THE LINEAR SHIFT OF THE CONDENSATION TEMPERATURE IN A UNIFORM BOSE GAS

Premises and notation

Identical bosons of mass m, all in one internal state, fill a three-dimensional volume at uniform number density n. The thermodynamic limit is taken first. The atoms repel each other through a contact interaction of strength g = 4πħ²a/m, where a > 0 is the scattering length. The gas is dilute, a n^(1/3) ≪ 1, and we seek the change of the transition temperature to lowest order in this parameter. The transition is taken to be continuous and is approached from the normal side, where there is no condensate.

We write β = 1/(k_B T), ε_k = ħ²k²/(2m), and μ for the chemical potential. The thermal wavelength is λ = (2πħ²β/m)^(1/2). The letter ζ stands for ζ(3/2) = 2.612. The symbol ∫_k stands for ∫d³k/(2π)³, which for an isotropic integrand is (1/(2π²)) ∫ k² dk. One-dimensional integrals without stated limits run from 0 to ∞.

Problem 1. From a density shift to a temperature shift

Find the transition temperature Tc0 of the ideal gas. Then suppose that interactions change the critical density at fixed temperature by a small amount Δn_c, and find the shift ΔTc at fixed density.

Predict before reading on: if the critical density falls, does Tc rise or fall?

Solution. Put y = βε_k = k²λ²/(4π), so that ∫_k becomes (2/(√π λ³)) ∫ √y dy. The ideal gas condenses when μ reaches zero, at the density

n_c0 = ∫_k 1/(e^y − 1) = ζ/λ³.

Solving for the temperature gives

Tc0 = (2πħ²/(m k_B)) (n/ζ)^(2/3).   (1)

With interactions the transition lies where n = n_c0(T) + Δn_c. Since n_c0 is proportional to T^(3/2), expansion about Tc0 gives 0 = (3/2) n ΔTc/Tc0 + Δn_c, or

ΔTc/Tc0 = −(2/3) Δn_c/n.   (2)

A lower critical density means a higher transition temperature. To this order Δn_c may be evaluated at Tc0, where 1/λ = (n/ζ)^(1/3).

Problem 2. The mean field

Find Δn_c in the Hartree–Fock approximation, which keeps the self-energy to first order in g.

Predict: the repulsion raises the energy of every atom. Does that move Tc?

Solution. For a contact interaction the direct and the exchange term each add gn to the energy of an atom, whatever its momentum. The occupation of state k is therefore

1/(exp[β(ε_k + 2gn − μ)] − 1).

Condensation sets in when the exponent vanishes at k = 0, that is at μ = 2gn. At this point the occupations are those of the critical ideal gas, and Δn_c = 0.

A self-energy that is independent of both momentum and frequency is absorbed by μ. A change of Tc must therefore come from the dependence of the self-energy on momentum or frequency, which is absent at first order in g.

Problem 3. Which modes respond most strongly?

In imaginary time the Bose field is a sum of Matsubara modes with frequencies 2πj k_B T/ħ, where j is an integer. Mode j contributes 1/(y − 2πij) to the occupation. Pairing j with −j gives the partial-fraction expansion

1/(e^y − 1) = 1/y + f(y),
f(y) = −1/2 + Σ_(j≥1) 2y/(y² + 4π²j²).

The term 1/y is the zero mode, and we count the constant −1/2 with the other modes. As a probe, replace y by y + δ with 0 < δ ≪ 1, and find the change of density carried by each part.

Predict: are both changes proportional to δ?

Solution. The zero mode changes the density by

(2/(√π λ³)) ∫ √y [1/(y + δ) − 1/y] dy = −2√(πδ)/λ³,

where the substitution y = t² turns the integral into −2δ ∫ dt/(t² + δ) = −π√δ.

For the other modes we need the derivative f′(y) = 1/y² − 1/(4 sinh²(y/2)). It tends to 1/12 at small y and falls as 1/y² at large y. The linear response therefore converges, and the change of density is

(2δ/(√π λ³)) ∫ √y f′(y) dy = 1.46 δ/λ³.

The zero mode responds as √δ and the others as δ. Once 2gn is absorbed in μ, the remaining self-energy in units of k_B T is of order (a/λ)², apart from logarithms. With δ of this size the zero mode changes nλ³ at order a/λ, and the other modes change it at order (a/λ)².

The denominators y − 2πij with j ≠ 0 have modulus at least 2π, so these modes cause no divergence at small k. We take as a premise that they can be eliminated order by order in a/λ. They then shift μ and correct the other coefficients of the zero-mode action at higher order in a/λ. The leading shift of Tc is a property of the zero mode.

Problem 4. The classical field theory

A configuration of the complex field ψ has the weight exp(−S), with

S = ∫₀^β dτ ∫ dV [ψ*(∂/∂τ − ħ²∇²/(2m) − μ)ψ + (g/2)|ψ|⁴].

Keep the part of ψ that is independent of τ, and rescale it so that the gradient term has the coefficient 1/2.

Predict: which length can be formed from the coupling that remains?

Solution. The τ integral gives a factor β. From the definitions of λ and g we have βħ²/(2m) = λ²/(4π) and βg/2 = aλ². Introduce two real fields by

ψ = (√(2π)/λ)(φ₁ + iφ₂),   φ² = φ₁² + φ₂².

The action becomes

S = ∫ dV [(1/2)(∇φ)² + (1/2) r φ² + (u/24)(φ²)²].   (3)

Here r = −2mμ/ħ², with μ now including the shift from the eliminated modes. The quartic coefficient is u/24 = aλ²(2π/λ²)², so

u = 96π² a/λ².   (4)

Equation (3) is a classical three-dimensional φ⁴ theory with O(2) symmetry, that is, symmetry under rotations of (φ₁, φ₂). Its contribution to the density is ⟨|ψ|²⟩ = (2π/λ²)⟨φ²⟩.

Because S is dimensionless, both φ² and u have the dimension of an inverse length. The interaction thus defines the length 1/u, proportional to λ²/a. The ratio of this length to λ grows without bound as a/λ → 0.

Problem 5. Why the shift is linear in a

Let the field in (3) have N components, with N = 2 for the gas. The correlation function of one component is G(k) = 1/(k² + r + Σ(k)), which defines the self-energy Σ. Take as a premise that at the transition G grows no faster than 1/k² as k → 0. Find how ΔTc depends on a.

Predict: the momentum dependence of Σ starts at order a². Must the shift start there too?

Solution. At the transition the correlation length diverges, so r + Σ(0) = 0. With σ(k) = Σ(k) − Σ(0), the critical value of ⟨φ²⟩ differs from that of the free theory by

D = N ∫_k [1/(k² + σ(k)) − 1/k²],   and   Δn_c = (2π/λ²) D.   (5)

The theory has a cutoff of order 1/λ, and we must check whether D depends on it. A self-energy graph with ℓ vertices has ℓ loops and 2ℓ − 1 internal lines. Its momentum integrals therefore have the dimension 3ℓ − 2(2ℓ − 1) = 2 − ℓ. The graphs with ℓ = 1 and ℓ = 2 diverge at large momentum, but by amounts independent of k, which are absorbed in r and cancel in σ. Corrections to the vertex have the dimension 1 − ℓ with ℓ ≥ 2 and converge.

At large k, then, σ grows as u² ln k, and the bracket in (5) falls as (ln k)/k⁴. The integral converges there, and by our premise it converges at small k as well. The cutoff can be sent to infinity.

Since r has been fixed by the critical condition, u is the one scale left. D is an inverse length, so for N = 2

D = κu,

with κ a pure number. Equations (4) and (5) give Δn_c = 192π³κ a/λ⁴. Insert this in (2) and use nλ³ = ζ and 1/λ = (n/ζ)^(1/3):

ΔTc/Tc0 = c a n^(1/3),   c = −128π³κ/ζ^(4/3).   (6)

The shift is linear in a. A self-energy of order u² reshapes the occupations at wave numbers of order u, where it competes with k². This is the square-root response of Problem 3.

Predict again: can a finite order of perturbation theory give κ?

It cannot. A term of order u^ℓ in σ has the form u^ℓ k^(2−ℓ), apart from logarithms. It adds to D a term proportional to u^ℓ ∫ dk/k^ℓ, which diverges at small k for every ℓ ≥ 2, while ℓ = 1 gives σ = 0. Graphs of all orders have to be summed.

Problem 6. Many components and a screened interaction

Let N become large while p₀ = Nu/48 stays fixed, and take the expansion in 1/N term by term. Find the interaction that enters the leading momentum-dependent part of Σ.

Predict: do the critical fluctuations strengthen or weaken the repulsion at long wavelengths?

Solution. The derivative of the quartic term with respect to the component φ_i is (u/6)φ²φ_i. Averaging two of its three fields gives the first-order self-energy

Σ = (Nu/6) ∫_p G(p) + (u/3) ∫_p G(p).

The first, direct term comes from averaging φ² itself. It is of order N⁰, but it is independent of k and cancels against r. At leading order the critical correlation function is therefore G = 1/k². The second, exchange term comes from the two ways of pairing φ_i with a field in φ², and it is of order 1/N.

Now let r vary by a small amount δr with wave vector p. By Wick's theorem ⟨φ²⟩ changes by −N B(p) δr, where

B(p) = ∫_q 1/(q² |q + p|²).

Through the direct term this feeds back a change −(Nu/6) B(p) δr. The feedback factor is of order N⁰, so any number of these bubbles can be inserted in the exchange term without changing its order. Their geometric series replaces u/3 by

U(p) = (u/3)/(1 + Nu B(p)/6).

Other momentum-dependent graphs have fewer closed component loops for a given number of vertices and are of higher order in 1/N.

To evaluate B, define L(x) = ln|(1 + x)/(1 − x)|. The average over the angle between q and p is

(1/2) ∫ d(cos θ)/(q² + p² + 2qp cos θ) = L(q/p)/(2qp),   (7)

with cos θ running from −1 to 1. Hence B(p) = (1/(4π²p)) ∫ L(x) dx/x. Since L(1/x) = L(x), the ranges below and above x = 1 contribute equally. Below 1 we have L = 2(x + x³/3 + x⁵/5 + …), so the whole integral is 4(1 + 1/3² + 1/5² + …) = π²/2. Thus B(p) = 1/(8p), and

U(p) = (16p₀/N) p/(p + p₀).   (8)

For p ≫ p₀ this tends to the bare value u/3, and for p ≪ p₀ it vanishes linearly in p. The fluctuations screen the repulsion over distances beyond 1/p₀.

Problem 7. The sign of the shift

The exchange graph with the screened interaction gives, at order 1/N,

σ(k) = ∫_p U(p) [1/|p + k|² − 1/p²].

Reduce this to a single integral and find its sign.

Predict: relative to k = 0, are the states with k > 0 raised or lowered?

Solution. Use (7) for the angles, and put p = kx and k = p₀s. Then σ = (k/(2π²)) ∫ U(kx) h(x) dx, where h(x) = (x/2) L(x) − 1. With (8),

σ = (8p₀²/(π²N)) s F(s),   F(s) = ∫ h(x) [sx/(1 + sx)] dx.   (9)

The series for L gives

h(x) = −1 + Σ_(j≥1) x^(2j)/(2j − 1)   for x < 1,
h(x) = Σ_(j≥1) x^(−2j)/(2j + 1)   for x > 1.   (10)

Differentiation confirms that an antiderivative of h is

H(x) = ((x² − 1)/4) L(x) − x/2.

It is continuous at x = 1, vanishes at x = 0, and tends to zero as −1/(3x) at large x. Therefore

∫ h(x) dx = 0.   (11)

A constant U thus gives σ = 0, in agreement with Problem 2.

By (10), h increases from −1 to +∞ between x = 0 and x = 1 and is positive beyond. It changes sign once. So H first falls from zero and then climbs back to zero, and it is negative for all x > 0. Integration by parts gives

F(s) = −∫ H(x) [s/(1 + sx)²] dx > 0.

Hence σ(k) > 0 for k > 0. These states are raised relative to k = 0 and hold fewer atoms than in the critical ideal gas. By (5) the critical density falls, and by (2) the transition temperature rises.

Problem 8. The coefficient

Evaluate D at leading order in 1/N, and find the value of c that results when N = 2 is put into this leading term.

Solution, first step. Since σ is of order 1/N, the bracket in (5) is −σ/k⁴ at leading order. With (9),

D = −(N/(2π²)) ∫ σ(k) dk/k² = −(4p₀/π⁴) J,
J = ∫ F(s) ds/s.   (12)

Predict: J is a double integral over x and s. Can the s integration be done first as it stands?

Solution, second step. It cannot, because ∫ ds x/(1 + sx) diverges logarithmically. By (11), however, we may subtract from sx/(1 + sx) in (9) any quantity that is independent of x. Subtract s/(1 + s). The s integral then becomes

∫ [x/(1 + sx) − 1/(1 + s)] ds = ln x.

For each x the bracket has one sign at all s, and ∫ |h(x) ln x| dx is finite. Fubini's theorem now permits the exchange, and

J = ∫ h(x) ln x dx.

Integrate the series (10) term by term. From 0 to 1, the integral of x^(2j) ln x is −1/(2j + 1)². From 1 to ∞, the integral of x^(−2j) ln x is 1/(2j − 1)². The constant −1 contributes +1, so

J = 1 + Σ_(j≥1) [1/((2j + 1)(2j − 1)²) − 1/((2j − 1)(2j + 1)²)]
  = 1 + 2 Σ_(j≥1) 1/(4j² − 1)².

To do the last sum, write

4/(4j² − 1)² = 1/(2j − 1)² + 1/(2j + 1)² − [1/(2j − 1) − 1/(2j + 1)].

The first two terms sum to π²/8 and π²/8 − 1, and the bracket telescopes to 1. The sum of 1/(4j² − 1)² is therefore π²/16 − 1/2, and J = π²/8. Equation (12) gives

D = −p₀/(2π²) = −Nu/(96π²).

Now put N = 2. Then p₀ = 4π²a/λ² and κ = −1/(48π²), and (5) gives the critical density

n_c λ³ = ζ − 4πa/λ.   (13)

Writing c_L for the value of c at this leading order, we obtain from (6)

ΔTc/Tc0 = c_L a n^(1/3),   c_L = 8π/(3 ζ(3/2)^(4/3)) = 2.33.   (14)

The linear law (6) rests on the premises of the dilute limit and holds at N = 2. The number c_L rests in addition on stopping the 1/N expansion at its first term. The derivation puts no bound on the difference between c_L and the coefficient c of the two-component theory.

Problem 9. The scales of a rubidium-87 gas in a box

Model a uniform gas of Rb-87 by bosons of mass 86.909 amu with a n^(1/3) = 0.01 and an assumed scattering length a = 5 nm. The results below are those of this model. Find n, Tc0 and the screening length 1/p₀. Then find the share W of the integral J that comes from wave numbers above the thermal value k_T = √(4π)/λ, at which ε_k = k_B T.

Predict: is the screening length shorter or longer than the thermal wavelength?

Solution. The density is n = 8.00 × 10¹² cm⁻³. Equation (1) gives Tc0 = 74.0 nK, and at this temperature λ = 689 nm and a/λ = 0.00726.

The screening length is 1/p₀ = λ²/(4π²a) = 2.40 μm. It is longer than λ by a factor of 3.49. The premise of the thermodynamic limit requires the sides of the box to be much longer than this length. At k = p₀ the kinetic energy is 0.00654 k_B T, so the screening sets in among states with y ≪ 1, whose occupation is dominated by the zero-mode term 1/y.

The thermal wave number corresponds to s_T = k_T/p₀ = 12.4. Repeat the second step of Problem 8 with the s integral starting at s_T. That integral is now ln(1 + 1/s_T) − ln(1 + 1/(s_T x)), and its first term drops out by (11). The share is

W = −(8/π²) ∫ h(x) ln(1 + 1/(s_T x)) dx.

Numerical integration gives W = 17 %. With a tenth of the scattering length at the same density it gives 3.2 %. As the tail of a convergent integral, W vanishes in the limit a n^(1/3) → 0, which is the limit that defines c.

The wave numbers that produce the shift are compared in the figure with the screening scale p₀ and with the thermal value k_T, which lies at s_T = 12.4 for a n^(1/3) = 0.01. The curve is the function F(s) of (9), obtained at leading order in 1/N, and on the logarithmic axis the area under it is proportional to J. It peaks at k of order p₀, well below k_T, and the tail to the right of k_T holds the share W = 17 %.

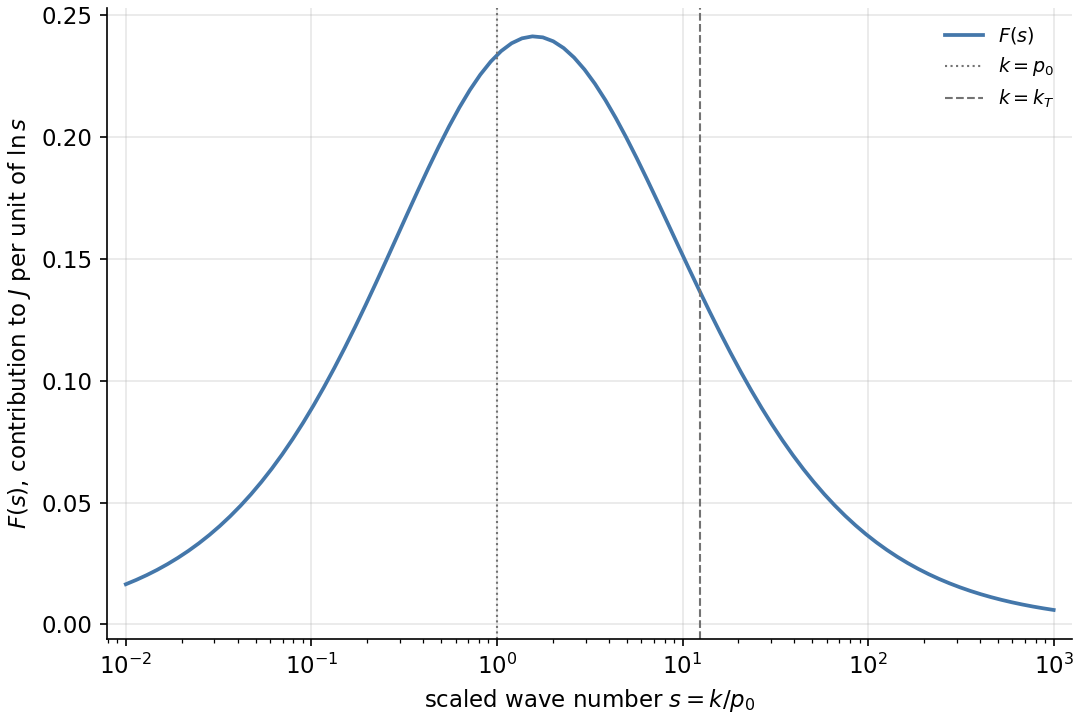

Problem 10. The shift for the rubidium-87 gas

Find ΔTc for the model of Problem 9, first in terms of c and then with the leading-order value c_L.

Predict: if the density is doubled at fixed a, by what factor does ΔTc grow?

Solution. Multiplying (6) by (1) and using g = 4πħ²a/m gives

k_B ΔTc = c g n/(2ζ^(2/3)).

The factor n^(2/3) in Tc0 and the factor n^(1/3) in the relative shift combine to n, so doubling the density doubles ΔTc. For the model gas gn/k_B = 2.81 nK, and the linear law reads

ΔTc = c × 0.740 nK.

At leading order in 1/N, equation (13) lowers the critical density at the temperature Tc0 by 3.49 %. By (2), or directly by (14), the transition temperature at fixed density rises by

ΔTc/Tc0 = 2.33 × 0.01 = 2.33 %.

To first order in a n^(1/3) and at leading order in 1/N, the model Rb-87 gas therefore has ΔTc = 1.72 nK, and its transition moves from 74.0 nK to 75.7 nK.